# A small correction that does not stay small

Many of us learn to expect that if a disturbance is weak, its first effect is small and its repeated effect is smaller still. For the magnetic force between two electrons, this can fail badly.

That force, in the form called the Breit interaction, slightly shifts the energy of a hydrogen molecule. You can count it once, or let it act again and again while the electrons respond. The figure shows how much the two answers differ, as a fraction of the Breit energy itself. The calculations were repeated with artificial speeds of light, $c$. Moving right makes $c$ larger and relativity weaker.

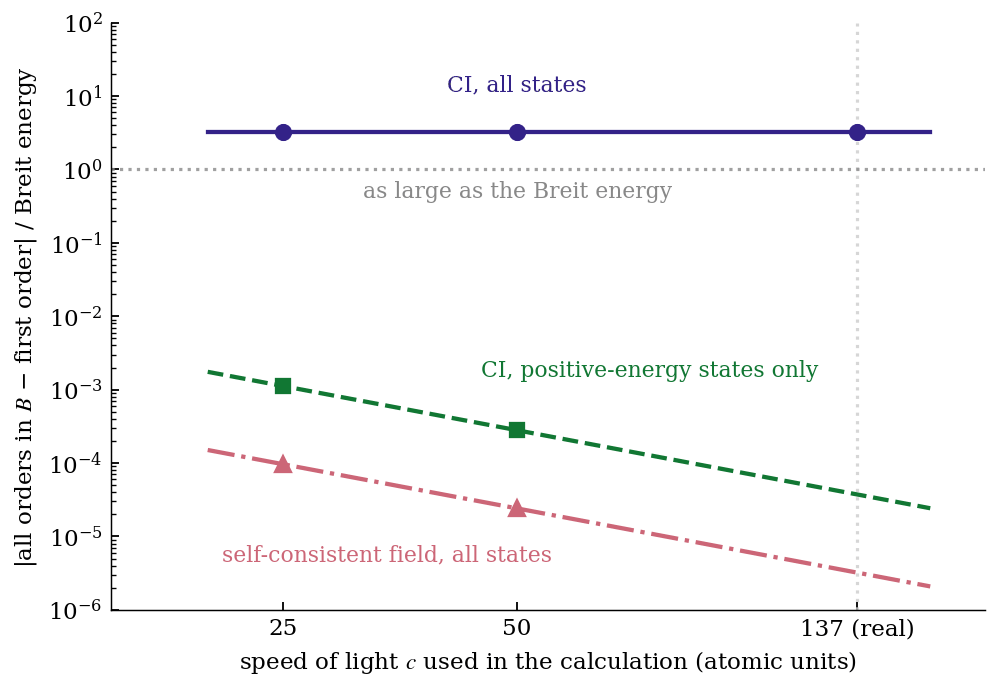

Start with the green squares. Doubling $c$ from 25 to 50 cuts the difference about fourfold. Follow the dashed line on to the real speed of light and only a few parts in 100,000 remain. This is the expected behaviour.

Now read the height of the dark blue line. The repeated action changes the energy by more than the entire correction it was meant to refine, and weakening relativity doesn't help.

The two calculations differ in which states the electrons may use. Dirac's equation gives each electron ordinary states and also a second family, lying about $2c^2$ lower in energy (in atomic units). Green allows only the ordinary ones; blue allows both.

A rule of thumb explains the slopes: a repeated effect is roughly the coupling squared, divided by the energy gap.

- **Between ordinary states**, the coupling shrinks as $1/c^2$ and the gap stays fixed. The repeated effect goes as $1/c^4$. Divide by the Breit energy, itself proportional to $1/c^2$, and $1/c^2$ is left: the green slope.
- **When both electrons jump to the lower family**, the coupling doesn't shrink at all. The gap is about $4c^2$, so the effect goes as $1/c^2$, just like the Breit energy. Their ratio is flat.

The blue shift is not real physics. The Breit formula assumes that the electrons hardly change while light travels between them, and a jump of $4c^2$ breaks that assumption.

Must the lower family then be banned? The pink triangles say no. There, all states are allowed, yet the difference is tiny. In this method each electron feels only the average field of the other, so a double jump can arise only as the product of two single jumps, each very weak. The trouble comes from letting the electrons jump as a pair.

These calculations build the molecule from a small, fixed set of functions, and the exact heights and slopes belong to that set. The lesson is broader: before calling a repeated effect negligible, ask which states the disturbance can reach, and how strongly.